Three atoms in a row join two metal leads. In this model of independent electrons at zero temperature, the coupling between atoms 1 and 2 has strength $p$, and that between atoms 2 and 3 has strength $q$. The middle atom's energy level $u$ can be shifted; the outer two levels stay at zero. At first, electrons fill both leads up to energy zero. A small voltage $V$ then raises the filling in the left lead alone to $eV$, with all levels held fixed. The extra electrons flow from atom 1 towards atom 3 and add a force on atom 2.

With all energies in units of the leads' coupling $t_0$, and $S=p^2+q^2$, the transmission and the added pull are

$$T=\frac{4p^2q^2}{S^2+u^2},\qquad F=\frac{4p^2u}{S^2+u^2}.$$

$F$ is in units of $2eV/(\pi d)$, where $d$ is the distance between atoms 1 and 2. Each closed curve has fixed $p$ and $q$, while $u$ runs through all values.

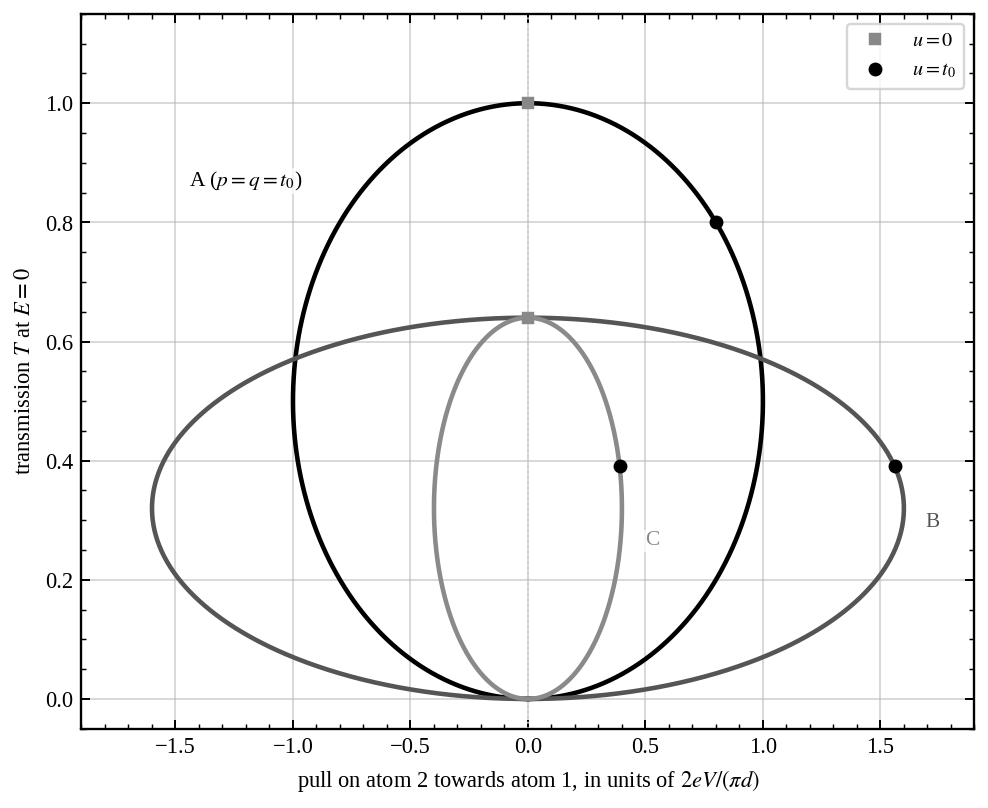

**(a)** What can the outline of B, without its markers, tell you about $p$ and $q$?

**(b)** Find $p$ and $q$ for B and for C.

**(c)** Someone can set $u$ freely but measure only $T$. Can they tell B from C?

**Solution**

**(a)** Look for the rightmost point. Since $(S-u)^2\ge0$, we have $S^2+u^2\ge2Su$, so for positive $u$

$$F\le\frac{2p^2}{S},$$

with equality at $u=S$. Curve B reaches $F=1.6$, so $2p^2=1.6\,(p^2+q^2)$. This gives $p^2=4q^2$, or $p=2q$.

The outline gives no more than this ratio. Multiply $p$ and $q$ by the same factor, and $u$ by its square: $T$ and $F$ stay the same. The curve keeps its shape, and only the place belonging to a given $u$ slides along it.

**(b)** A point with known $u$ sets the scale. Dividing the two formulas removes $p$ and $S$:

$$\frac TF=\frac{q^2}{u},\qquad\text{so}\qquad q^2=u\,\frac TF.$$

At B's black dot $u=1$, and the axes give $q^2\approx0.39/1.56=0.25$. Hence $q=0.5\,t_0$ and $p=2q=t_0$.

C's black dot has equal readings on the two axes, so $q=t_0$. The rightmost point of C lies at a quarter of B's value, so $2p^2/S=0.4$. Then $1.6\,p^2=0.4\,q^2$, and $p=0.5\,t_0$.

C is B with its two bonds exchanged.

**(c)** No. Exchanging $p$ and $q$ leaves $T$ unchanged at every $u$. The figure shows this in the shared grey square and in the equal heights of the two black dots.

The force does distinguish them, because the extra electrons all arrive from the left. Between atoms 1 and 2 their incoming wave overlaps with the reflected one, and this produces the pull. Beyond atom 2 only a transmitted wave remains, and at this energy it adds no pull. The current tells you how strongly the pair of bonds transmits; the force also tells you which bond the extra electrons meet first.